Why does the hysteresis of a single oxide trap grow with sweep rate, and what can I extract from it?

Question

I am working through an exercise on a model MoS₂ transistor with a SiO₂ gate oxide 10 nm thick, held at 300 K. A single border trap produces a step in the drain current when it captures an electron on the upward gate ramp, and a step back when it releases the electron on the downward ramp. The gate voltage V runs between 0 V and 6 V at a constant speed r.

The step positions scatter from cycle to cycle, so at each speed the position of the first step in each direction is averaged over N = 100 cycles. These readings are made up for the exercise and rounded to 0.01 V, as data would be:

r = 0.01 V/s:   up 4.28 V,   down 2.67 V
r = 0.1 V/s:   up 4.63 V,   down 2.13 V
r = 1 V/s:   up 5.06 V,   down 1.47 V
r = 10 V/s:   up 5.43 V,   down 0.91 V

The gap between the two steps widens as I sweep faster. What law does it follow? Can I get the trap's time constant and its depth in the oxide from this table, and with what error bars?

Answer

On a faster ramp the trap spends less time at each voltage, so the gate has to reach a larger switching rate before the trap responds. If the rates are exponential in the gate voltage, the gap is linear in ln r. The two slopes and two intercepts in your table then determine the four parameters of the trap, and the same model supplies their error bars.

1. The model

Let the trap have two states, empty and filled, and let it switch at random and without memory. Take the capture and emission rates to be

k_c = exp(u/v_c)/t₀,   k_e = exp(−u/v_e)/t₀,   u = V − V₀.   (1)

Here V₀ is the gate voltage at which the two rates are equal, and 1/t₀ is their common value there. The positive constants v_c and v_e are the voltage changes that alter the respective rates by a factor e. These four quantities are the unknowns.

I assume that (1) holds throughout the sweep window and that the rates follow the gate voltage without delay. I also assume that each upward ramp starts with the trap empty and each downward ramp with it filled. The ends of the window are taken to infinity in the integrals, a step that section 5 checks. No material constant of MoS₂ or SiO₂ enters, and all inferred numbers belong to this model.

By the hysteresis H I mean the distance along the gate-voltage axis from the most probable emission step to the most probable capture step. The speed r is positive in both directions.

2. The sweep-rate law

Let S(u) be the probability that no capture has yet occurred when the upward ramp reaches u. Since du/dt = r, it obeys dS/du = −k_c S/r. Integrating from S = 1 at u → −∞ gives

S = exp(−y),   y = ε_c exp(u/v_c),   ε_c = v_c/(r t₀).   (2)

The probability density of the first capture is −dS/du = y exp(−y)/v_c. The variable y rises monotonically with u, and y exp(−y) has a single maximum, at y = 1. The most probable capture therefore occurs at

u_c = v_c ln(r t₀/v_c).

At this point k_c = r/v_c: the mean waiting time for capture equals the time the ramp needs to advance by v_c.

On the downward ramp du/dt = −r. The calculation repeats with u replaced by −u and v_c by v_e, so that y = ε_e exp(−u/v_e) with ε_e = v_e/(r t₀). The most probable emission occurs at u_e = −v_e ln(r t₀/v_e). The difference u_c − u_e is

H = v_c ln(r t₀/v_c) + v_e ln(r t₀/v_e).   (3)

Each decade of sweep speed adds (v_c + v_e) ln 10 to the hysteresis.

Equation (3) concerns the first step on each ramp. For it to describe a loop with one step each way, the trap must be unlikely to switch back during the same ramp. On the upward ramp, the first capture comes at u < 0 with probability 1 − exp(−ε_c), which is less than ε_c. If it comes at u > 0, the probability of an emission during the rest of the ramp is at most the integral of k_e/r from u = 0 to ∞, which equals ε_e. Adding the two cases gives

P(more than one step on a ramp) < ε_c + ε_e = (v_c + v_e)/(r t₀).   (4)

The same bound follows for the downward ramp on exchanging the two processes. So (3) is the width of a simple loop when r is much larger than both v_c/t₀ and v_e/t₀, and then both of its logarithms are positive.

3. From your averages to the parameters

Your table lists means, whereas (3) refers to the maxima of the distributions. To connect them, note from (2) that y has the density exp(−y) on 0 < y < ∞ and that u = u_c + v_c ln y. The mean of yᵖ is Γ(1 + p). The first two derivatives of ln Γ(1 + p) at p = 0 show that ln y has mean −γ and variance π²/6, where γ = 0.5772 is Euler's constant. Hence

⟨V_up⟩ = V₀ + v_c [ln(r t₀/v_c) − γ],
⟨V_down⟩ = V₀ − v_e [ln(r t₀/v_e) − γ].   (5)

The standard deviations of a single step are π v_c/√6 and π v_e/√6, independent of r. Mistaking the means for the most probable values would, by (5), multiply the inferred t₀ by exp(−γ) = 0.561.

Measure the speeds from their geometric mean, r_g = 0.316 V/s, by setting L = ln(r/r_g). For your n = 4 speeds, ΣL = 0 and Q = ΣL² = 26.5. Equations (5) become two straight lines,

⟨V_up⟩ = a_c + v_c L,   ⟨V_down⟩ = a_e − v_e L,

with the intercepts

a_c = V₀ + v_c λ_c,   a_e = V₀ − v_e λ_e,   (6)

where λ_c = ln(r_g t₀/v_c) − γ and λ_e = ln(r_g t₀/v_e) − γ.

All points on one line have the same variance, so they get equal weights in a least-squares fit. Because ΣL = 0, each intercept is the average of its column, and the slopes are v_c = Σ L⟨V_up⟩/Q and v_e = −Σ L⟨V_down⟩/Q. Your readings give

a_c = 4.850 V,   v_c = 0.169 V,
a_e = 1.795 V,   v_e = 0.258 V.

To extract t₀, define

w = v_c + v_e,   f = v_c/w,   η = −f ln f − (1 − f) ln(1 − f).

Substituting v_c = f w and v_e = (1 − f) w in (3), and comparing with (6), gives two forms of the hysteresis:

H = w [ln(r t₀/w) + η] = a_c − a_e + w (γ + L).   (7)

Evaluate this at L = 0 and solve for t₀, then use (6) for V₀:

t₀ = (w/r_g) exp[(a_c − a_e)/w + γ − η],   V₀ = a_c − v_c λ_c.   (8)

With w = 0.426 V and η = 0.671, the result is t₀ = 1590 s. Then λ_c = 7.42, λ_e = 7.00 and V₀ = 3.60 V. The hysteresis grows by 0.98 V per decade of speed.

Equation (7) also shows what is lost by plotting the gap alone. A graph of H against ln r fixes w and the product t₀ exp(η), but leaves f open. Since 0 < η ≤ ln 2, the time constant is then confined to the range from t*/2 to t*, where t* = (w/r) exp(H/w). For your data that range is 1550 s to 3100 s, before statistical errors are counted. Fitting the two directions separately removes this ambiguity.

4. How the errors carry through

I take the randomness of the switching as the source of error and quote one standard deviation, evaluated with the fitted parameters. Each ramp starts from a known state and the trap has no memory, so different ramps are independent. A table entry then has the standard error κ v_c or κ v_e, where

κ = π/√(6N) = 0.128.

This is 22 mV for an upward entry and 33 mV for a downward one. Rounding to a step Δ, treated as a uniformly distributed error, adds the variance Δ²/12. That is 1.8 % of the variance of an upward entry and less for a downward one, and I leave it out.

The intercept and slope of each line are linear combinations of its entries, with coefficients 1/n and ±L/Q. Writing a and v for either line,

σ(a) = κ v/√n,   σ(v) = κ v/√Q.   (9)

Their covariance is proportional to ΣL and so vanishes. The four fitted quantities a_c, a_e, v_c and v_e are therefore uncorrelated, and both slopes have the relative error κ/√Q = 2.5 %.

For t₀ and V₀ I work to first order in the errors. Varying (6), and remembering that λ_c and λ_e depend on the slopes and on t₀, gives

δa_c = δV₀ + (λ_c − 1) δv_c + v_c δt₀/t₀,
δa_e = δV₀ − (λ_e − 1) δv_e − v_e δt₀/t₀.

Collect the errors belonging to each line in

X_c = δa_c − (λ_c − 1) δv_c,   X_e = δa_e + (λ_e − 1) δv_e.

The two equations then have the solution

δt₀/t₀ = (X_c − X_e)/w,   δV₀ = (v_e X_c + v_c X_e)/w.   (10)

X_c and X_e come from different ramps and are independent. By (9), each has the variance

σ²(X) = κ² v² [1/n + (λ − 1)²/Q],

with the v and λ of its own line. It follows that

σ(t₀)/t₀ = √[σ²(X_c) + σ²(X_e)]/w,
σ(V₀) = √[v_e² σ²(X_c) + v_c² σ²(X_e)]/w.   (11)

The parameters with their errors are

v_c = 0.169 ± 0.004 V,
v_e = 0.258 ± 0.006 V,
V₀ = 3.600 ± 0.024 V,
t₀ = 1600 s, with a relative error of 12 %.

Most of the variance of the time constant comes from an extrapolation. X_c and X_e are the errors of the fitted lines at L = 1 − λ_c = −6.42 and L = 1 − λ_e = −6.00, while your slowest sweep lies at L = −3.45. The slope errors accordingly supply 85 % of the variance of t₀. All these errors scale as 1/√N, so bringing t₀ to 5 % at the same speeds would take about 570 cycles per speed.

The plot below shows your readings against the sweep speed, together with the fitted lines (5), which move away from V₀ with unequal slopes and separate by 0.98 V per decade. The vertical marks at L = 1 − λ_c and L = 1 − λ_e show where the errors of the capture and emission lines set the error of t₀. Both lie more than a decade below your slowest sweep.

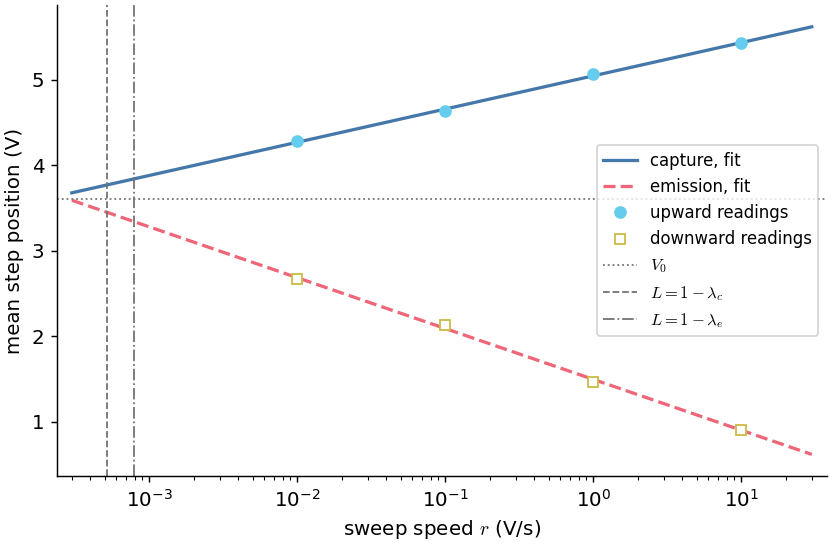

For the hysteresis itself, the second form in (7) gives

σ²(H) = κ² (v_c² + v_e²) [1/n + (γ + L)²/Q].

Thus H = 1.83 ± 0.03 V at the slowest speed and H = 4.77 ± 0.04 V at the fastest.

Equation (10) carries systematic errors too. A common offset in all voltage readings makes X_c = X_e, so it shifts V₀ by that offset and leaves t₀ unchanged. A readout delay τ instead raises each upward reading by rτ and lowers each downward reading by rτ. Then δa_c = −δa_e = τ Σr/n, and both slopes increase by δv = τ Σ(L r)/Q, so that

δt₀/t₀ = [2τ Σr/n − (λ_c + λ_e − 2) δv]/w.

An assumed delay of 1 ms would raise each slope by 1.3 mV and lower the inferred t₀ by 2.6 %. This is below the present statistical error, but it does not decrease with N.

5. Checking the premises against the fit

The sum of the squared residuals, each divided by the variance of its entry, is χ² = 4.6. Eight readings and four parameters leave 4 degrees of freedom, so the scatter about the lines has the size that the model predicts from their slopes.

The bound (4) is largest at the slowest speed. Even there, the probability of more than one step on a ramp is below 2.7 %, so the sweeps are fast in the sense that (3) requires.

The finite window can be checked with (2). The part of a switching distribution that lies before the start of its ramp is less than the value of y at the start, which is largest at the slowest speed. The part beyond the end of the ramp is exp(−y) at the end, which is largest at the fastest speed. These four worst cases, two for each direction, add up to 1.6 × 10⁻⁶. That bounds the probability misplaced by extending the window to infinity.

6. The depth of the trap

Turning the slopes into a position takes three further assumptions. First, the trap exchanges electrons with the channel in detailed balance, so that k_c/k_e = exp[(E_F − E_T)/(k_B T)]. Here E_F is the channel's Fermi level, E_T is the trap level with any degeneracy factor absorbed, and k_B T is the thermal energy. Second, the channel acts throughout the window as a conducting sheet whose Fermi level stays fixed relative to its band edges. Third, a change of gate voltage changes the field uniformly across the oxide thickness d_ox.

For a trap at distance x from the channel, raising the gate by δV then lowers E_T − E_F by q (x/d_ox) δV, with q the elementary charge. Equation (1) gives ln(k_c/k_e) = u (1/v_c + 1/v_e). Equating the two dependences on gate voltage yields

x = d_ox (k_B T/q) (1/v_c + 1/v_e).   (12)

With d_ox and T taken as known, the independent slope errors (9) give

σ(x) = d_ox (k_B T/q) (κ/√Q) √(1/v_c² + 1/v_e²).

The model trap therefore lies at x = 2.54 ± 0.05 nm from the channel. Neither t₀ nor V₀ appears in (12), so the depth is free of the extrapolation error that affects the time constant.